Metal loss from the alkaline spike in rinsing an amine stripper

When water displaces monoethanolamine from a chamber holding aluminum-copper lines, the liquid becomes more alkaline before it becomes neutral. Amine without water forms no hydroxide by hydrolysis, and water without amine has no base to hydrolyse. The mixtures in between contain both reactants. For a well-mixed rinse, the metal thickness lost in this alkaline spike is

L = π τ R_max,

where τ is the time constant of the rinse and R_max is the corrosion rate at equal volume fractions of amine and water. The derivation below starts from the flow balance and the hydrolysis equilibrium.

1. Conventions and premises

x is the volume fraction of amine in the liquid, and 1 − x is that of water. Square brackets denote molar concentrations. R is the speed at which a bare metal face recedes, a length per time, and L is the thickness removed from that face. Time t starts when the water is turned on.

P1. The chamber has constant liquid volume V and is perfectly mixed. It is full of pure amine at t = 0. Pure water enters at volume flow Q, liquid leaves at the same flow, and volumes add on mixing.

P2. The amine B hydrolyses according to B + H₂O ⇌ BH⁺ + OH⁻. Equilibrium is reached at once, and its constant K, written in concentrations, is the same for all compositions and times.

P3. The hydrolysed amounts of amine and water are small compared with the amounts present. Section 7 replaces this premise by the full equilibrium.

P4. BH⁺ and OH⁻ are the ions that enter the charge balance. Self-dissociation of water, dissolved acids and ions from the corroding metal are left out.

P5. The metal recedes uniformly at a rate R = k[OH⁻] with constant k. The liquid at the metal has the composition of the mixed chamber.

2. The amine fraction decays exponentially

The amine volume in the chamber is Vx. None enters, and the outflow carries it away at the rate Qx. Hence

V dx/dt = −Qx.

With x(0) = 1 the solution is

x = exp(−t/τ), τ = V/Q.

3. Hydroxide follows √[x(1 − x)]

Let c_B and c_W be the molar concentrations of pure amine and pure water. Since volumes add, the mixture contains amine at x c_B and water at (1 − x)c_W before hydrolysis. By P3 these are also the equilibrium concentrations of B and H₂O. The equilibrium condition is therefore

K = [BH⁺][OH⁻] / ([B][H₂O]) = [BH⁺][OH⁻] / [x(1 − x) c_B c_W].

Charge neutrality under P4 requires [BH⁺] = [OH⁻]. Inserting this and taking the positive root gives

[OH⁻] = √(K c_B c_W) · √[x(1 − x)].

The square root comes from the two ions formed together: their equal concentrations multiply to a square.

4. Fixing the rate by its peak

Completing the square gives

x(1 − x) = 1/4 − (x − 1/2)².

The largest value is 1/4, at x = 1/2, where √[x(1 − x)] = 1/2. By P5 the peak corrosion rate is

R_max = (k/2) √(K c_B c_W).

Dividing the rate at any x by this peak rate removes k, K, c_B and c_W:

R = 2 R_max √[x(1 − x)].

The factor 2 makes R equal to R_max at x = 1/2. Setting exp(−t/τ) = 1/2 places the peak at

t_peak = τ ln 2.

5. Integrating the loss

The total loss is the time integral of the rate:

L = ∫₀^∞ R dt = 2 R_max ∫₀^∞ √[x(1 − x)] dt.

Change the variable from t to x. From dx/dt = −x/τ it follows that dt = −τ dx/x. As t runs from 0 to ∞, x runs from 1 to 0. The minus sign reverses the limits:

L = 2 τ R_max ∫₀¹ √[x(1 − x)]/x dx
  = 2 τ R_max ∫₀¹ √[(1 − x)/x] dx.

Near x = 0 the integrand grows as 1/√x, whose integral from 0 is finite. Now put x = sin²θ with 0 ≤ θ ≤ π/2. Then

dx = 2 sin θ cos θ dθ,
√[(1 − x)/x] = cos θ/sin θ.

The sines cancel, leaving

∫₀¹ √[(1 − x)/x] dx = ∫₀^(π/2) 2 cos²θ dθ
  = ∫₀^(π/2) (1 + cos 2θ) dθ
  = π/2.

The prefactor 2 τ R_max then gives

L = π τ R_max.

The spike removes as much metal as corrosion at the constant rate R_max for a time πτ. Since τ = V/Q, the same result reads L = π V R_max/Q. Under these premises, doubling the water flow at fixed chamber volume halves the loss.

6. How the loss builds up

Stopping the integral at time t gives the loss up to that moment. With x = exp(−t/τ), the angle runs from θ = arcsin √x to π/2. An antiderivative of 2 cos²θ is θ + sin θ cos θ, so

L(t) = 2 τ R_max {π/2 − arcsin √x − √[x(1 − x)]}
  = 2 τ R_max {arccos √x − √[x(1 − x)]}.

At t = 0, x = 1 and both terms in the last bracket vanish. For t → ∞, x → 0 and the bracket tends to π/2, which returns the total.

At the peak, x = 1/2 and the bracket is π/4 − 1/2. Dividing L(t_peak) by π τ R_max gives the share lost before the peak:

L(t_peak)/L = 1/2 − 1/π.

This is 18.2 % of the total. The remaining 81.8 % is lost after the peak. The rate is symmetric about x = 1/2, but the time spent in an interval dx is τ dx/x. The rinse therefore stays longer in an interval of dilute amine than in an equally wide interval of concentrated amine.

The corrosion rate climbs steeply to its peak and then falls more slowly than the amine fraction. Both are plotted against t/τ for a rinse that starts from pure amine, together with the share of the total loss reached by time t. Most of the rise in this share lies to the right of the line at t_peak, under the long tail of the rate.

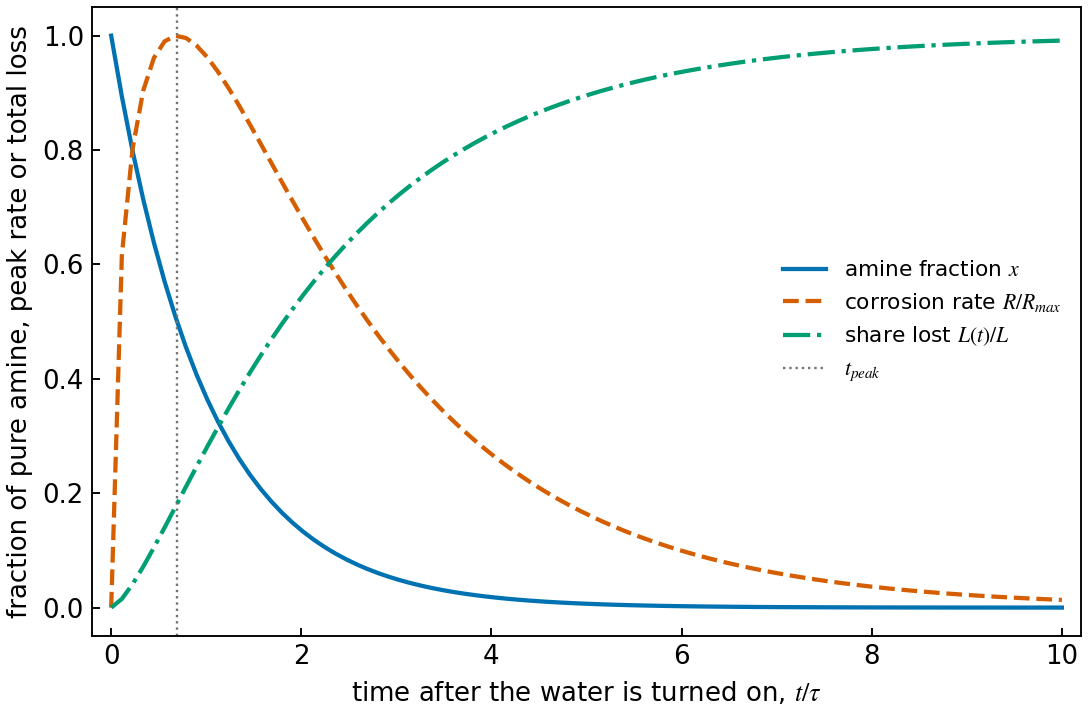

The following values come from the formulas for x, R and L(t).

t = τ: x = 0.368; R/R_max = 0.964; share lost = 27.8 %
t = 2τ: x = 0.135; R/R_max = 0.684; share lost = 54.2 %
t = 4τ: x = 0.0183; R/R_max = 0.268; share lost = 82.8 %
t = 8τ: x = 3.35 × 10⁻⁴; R/R_max = 0.0366; share lost = 97.7 %

A simple bound tells how much loss a finite rinse leaves out. Since 1 − x ≤ 1, the rate obeys

R ≤ 2 R_max √x = 2 R_max exp(−t/2τ).

Integrating this bound from t to ∞ gives

L − L(t) ≤ 4 τ R_max exp(−t/2τ),

or, as a fraction of the total,

1 − L(t)/L ≤ (4/π) exp(−t/2τ).

The time constant in this bound is 2τ, twice that of the amine fraction, because hydroxide contains the square root of x.

The same integral covers a stripper that already contains water. If the rinse starts at x(0) = x₀, then x = x₀ exp(−t/τ), and dt = −τ dx/x still holds. The upper limit of the x integral becomes x₀, so the loss during the rinse is

L(x₀) = 2 τ R_max {arcsin √x₀ + √[x₀(1 − x₀)]}.

Here R_max still means the rate at x = 1/2, whether or not the rinse passes through that composition. For x₀ = 1 the bracket is π/2 and the previous total returns. For x₀ = 1/2 the loss is the fraction 1/2 + 1/π of that total, equal to the share lost after the peak in a rinse that starts from pure amine.

7. Replacing the small-hydrolysis premise

P3 cannot hold down to x = 0. The simplified hydroxide concentration falls as √x, while the available amine falls as x. At sufficient dilution the formula would demand more hydrolysed amine than is present.

To remove P3, subtract the hydrolysed amount from both reactants. Define η = [OH⁻]/c_B and r = c_W/c_B. Equilibrium then reads

η² = K (x − η)[r(1 − x) − η].

With s = x + r(1 − x) and p = r x(1 − x), expansion gives

(1 − K)η² + K s η − K p = 0.

For 0 < K < 1 and 0 < x < 1 the product of the two roots is negative, so there is one positive root. Written without a difference of nearly equal terms, it is

η = 2Kp / {K s + √[K²s² + 4(1 − K)K p]}.

For x → 0, s → r and p/x → r, so η/x → 1. All the remaining amine is then protonated, and hydroxide falls in proportion to x. The simplified formula, η = √(K r x) at small x, reaches η = x at x = K r. This marks the crossover between the two laws.

Take a model liquid with assumed K = 10⁻⁶ and assumed r = 3. The crossover lies at t = τ ln[1/(K r)], which is 12.7 τ. Let R_half be the corrosion rate at x = 1/2 under the full equilibrium. Then

L_full/(τ R_half) = ∫₀^∞ η(exp(−u))/η(1/2) du, with u = t/τ.

Numerical integration gives 3.1209, compared with π = 3.1416. For this model liquid, the full equilibrium lowers the loss at a given rate at x = 1/2 by 0.660 %.

P4 is needed for a different reason. If the pure rinse water kept a constant hydroxide concentration h₀ > 0, the late corrosion rate would tend to k h₀. Its integral over unlimited time would diverge. The result π τ R_max therefore describes the spike caused by the amine, without such a background.

8. Numerical illustration: aluminum-copper lines

Consider a model chamber of volume V = 12000 cm³, initially full of monoethanolamine and rinsed with water at Q = 400 cm³/s. The time constant is

τ = V/Q = 30 s.

The corrosion rate of the aluminum-copper at x = 1/2 is assumed to be R_max = 0.2 nm/s. The peak occurs 20.8 s after the water is turned on. Under P1 to P5 the total loss from each bare face is

L = π × 30 s × 0.2 nm/s = 18.8 nm.

If the rinse ends after 300 s and the liquid is then removed from the metal at once, the formula for L(t) gives a loss of 18.69 nm. The total for unlimited time is 18.85 nm. The difference is 0.858 % of the total, below the bound (4/π) exp(−t/2τ) of 0.858 %.

Now let a line have width w = 600 nm and height H = 500 nm. Its top and both sidewalls are bare, while its base is protected. Each bare face recedes by L, so the rectangular section keeps a width w − 2L and a height H − L. For the unlimited rinse these are

w − 2L = 562 nm,
H − L = 481 nm.

With unchanged, uniform resistivity, the resistance per length is inversely proportional to the cross-section. It rises by the factor

wH/[(w − 2L)(H − L)] = 1.11.

The line thus loses 37.7 nm of width and gains 10.9 % in resistance. These are results for the model line, since they rest on the assumed corrosion rate.